\section*{Office hours: what a repaired DRAM die tells you}

\textbf{Lecturer:} A DRAM die with spare rows and columns had $k=3$ killer defects, and all of them were repaired. Its risk $R_k$ is the probability that it still carries at least one latent defect. Its penalty is $\rho_k=R_k/R_0$, where $R_0$ is the risk of a die that had no killers. Predict the sign and size of the change in $R_k$ and $\rho_k$ when, one at a time,
\begin{enumerate}
\item the die has one more repaired killer;
\item the clustering parameter $a$ is doubled;
\item the mean killer count $\lambda_K$ is doubled;
\item the mean latent count $\lambda_L$ is doubled;
\item the overall defect density is doubled, which doubles both means.
\end{enumerate}
Everything not named stays fixed. The model system has assumed values $a=2$, $\lambda_K=1.5$ and $\lambda_L=0.01$ per die.

\textbf{Student:} I object before we start. The bad cells have been replaced. Why should there be any penalty?

\textbf{Lecturer:} Because the count is evidence about the die. Let each die have a local density factor $g$, gamma distributed with mean 1 and variance $1/a$, so a larger $a$ means weaker clustering. Given $g$, the killer and latent counts are independent Poisson variables with means $\lambda_K g$ and $\lambda_L g$. The test finds every killer. Repair neither adds nor removes latent defects, and once $k$ is known, whether repair succeeds tells us nothing more about $g$ or the latent defects.

\textbf{Student:} Then I multiply the gamma density by the Poisson probability of $k$ killers:
\begin{equation}
p(g\mid k)\propto g^{a-1}e^{-ag}\,(\lambda_K g)^k e^{-\lambda_K g}
\propto g^{a+k-1}e^{-(a+\lambda_K)g}.
\end{equation}
That is a gamma density again, with shape $a+k$ and rate $a+\lambda_K$.

\textbf{Lecturer:} Now average the probability of no latent defect, $e^{-\lambda_L g}$, over it:
\begin{equation}
1-R_k=\left(\frac{a+\lambda_K}{a+\lambda_K+\lambda_L}\right)^{a+k}
=(1+x)^{-(a+k)},\qquad x=\frac{\lambda_L}{a+\lambda_K}.
\label{eq:exact}
\end{equation}
For rare latent defects, meaning $x\to0$ at fixed $a$ and $k$, expansion gives
\begin{equation}
R_k\simeq(a+k)\,x=\lambda_L\,\frac{a+k}{a+\lambda_K},
\qquad \rho_k\simeq\frac{a+k}{a}=1+\frac{k}{a}.
\label{eq:rare}
\end{equation}

\subsection*{Reasoning first}

\textbf{Student:} One more killer is easy. The die looks dirtier, so both quantities rise.

\textbf{Lecturer:} By how much?

\textbf{Student:} The shape goes up by one, so the risk gains $x$, a factor $1+1/(a+k)$. The penalty gains $1/a$. Next, doubling $a$ weakens the clustering, so every die becomes safer.

\textbf{Lecturer:} Every die? Write the mean of $g$ given $k$ as a weighted average:
\begin{equation}
\langle g\rangle_k=\frac{a+k}{a+\lambda_K}
=\frac{a\cdot 1+\lambda_K\cdot(k/\lambda_K)}{a+\lambda_K}.
\label{eq:mean}
\end{equation}
The population says 1, the die itself says $k/\lambda_K$, and $a$ is the weight of the population.

\textbf{Student:} So a larger $a$ pulls the estimate towards 1. Our repaired die has $k>\lambda_K$, so its risk falls. But the die without killers has an estimate below 1, so its risk rises!

\textbf{Lecturer:} The derivative confirms both signs:
\begin{equation}
\frac{\partial}{\partial a}\,\frac{a+k}{a+\lambda_K}
=\frac{\lambda_K-k}{(a+\lambda_K)^2}.
\end{equation}
The penalty shrinks from both sides: its excess over 1, which is $k/a$, is halved.

\textbf{Student:} For the third change I refuse to follow the formula. It says that doubling the killer mean lowers the risk. More killers cannot make a die more reliable.

\textbf{Lecturer:} You are comparing dies with the same $k$. When more killers are expected, the same count points to a smaller $g$. The latent mean was held fixed, so the risk falls by the factor $(a+\lambda_K)/(a+2\lambda_K)$. For the population nothing is gained. The mean latent count given $k$ is $\lambda_L\langle g\rangle_k$, and averaging equation~\eqref{eq:mean} over all dies, where $k$ has mean $\lambda_K$, returns $\lambda_L$.

\textbf{Student:} And the penalty?

\textbf{Lecturer:} To leading order it stays put, because $\lambda_K$ cancels in the ratio. The same holds for the fourth change: doubling $\lambda_L$ doubles both risks.

\textbf{Student:} Both cannot double for ever. They are probabilities.

\textbf{Lecturer:} Right, so keep the next order:
\begin{equation}
R_k=(a+k)x\left[1-\frac{a+k+1}{2}\,x+O(x^2)\right],
\qquad
\rho_k=\left(1+\frac{k}{a}\right)\left[1-\frac{k}{2}\,x+O(x^2)\right].
\label{eq:next}
\end{equation}
The larger risk bends over first, so the penalty drops slightly. At the starting values the correction $kx/2$ is 0.43\%, and doubling $\lambda_L$ doubles it.

\textbf{Student:} For the fifth change, then, both means double and the risk doubles.

\textbf{Lecturer:} You have forgotten the evidence again. The latent mean gives a factor 2, but the unchanged $k$ now points to a smaller $g$. Together,
\begin{equation}
\frac{R_k^{\text{new}}}{R_k}\simeq\frac{2(a+\lambda_K)}{a+2\lambda_K},
\end{equation}
which lies between 1 and 2 for positive $a$ and $\lambda_K$. The risk rises, but it does not double.

\subsection*{Then the calculation}

\textbf{Student:} I want the full formula, not the expansion.

\textbf{Lecturer:} Equation~\eqref{eq:exact} gives the starting values $R_k=1.42\%$, $R_0=0.569\%$ and $\rho_k=2.489$. In the table, ``predicted'' is the factor on $R_k$ from equation~\eqref{eq:rare}. The last two columns use equation~\eqref{eq:exact}.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted factor & Calculated factor & New $\rho_k$\\
\hline
One more killer & 1.200 & 1.198 & 2.983\\
$a$ doubled & 0.8909 & 0.8921 & 1.745\\
$\lambda_K$ doubled & 0.7000 & 0.7018 & 2.493\\
$\lambda_L$ doubled & 2.000 & 1.983 & 2.479\\
Both means doubled & 1.400 & 1.395 & 2.485\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} All five signs are right, and each predicted factor agrees with the calculated one to within one per cent. What happened to the die without killers when $a$ doubled?

\textbf{Lecturer:} Its risk rose from 0.569\% to 0.724\%, while that of the repaired die fell from 1.42\% to 1.26\%.

The repaired die with $k=3$ grows safer as $a$ increases, whereas the die without killers grows riskier; both risks from equation~\eqref{eq:exact} are plotted against $a$ at fixed $\lambda_K=1.5$ and $\lambda_L=0.01$. The gap between them closes as clustering weakens, and both approach the risk without clustering, 0.995\%.

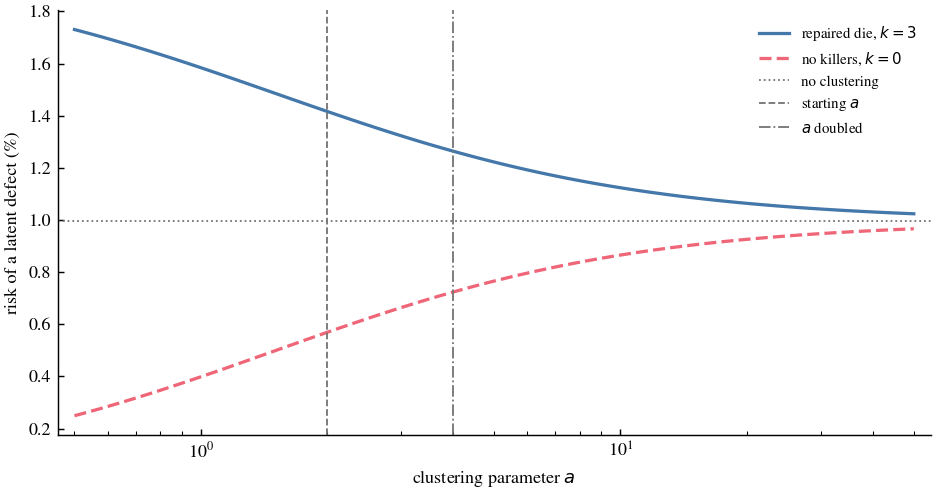

\textbf{Student:} So if I want to know how risky a repaired die is, I need both means, $a$ and $k$. If I want to know how much riskier it is than one without killers, $a$ and $k$ suffice to leading order.

\textbf{Lecturer:} Yes. The means set the scale of the risk; clustering and the repair count set the leading penalty, $1+k/a$.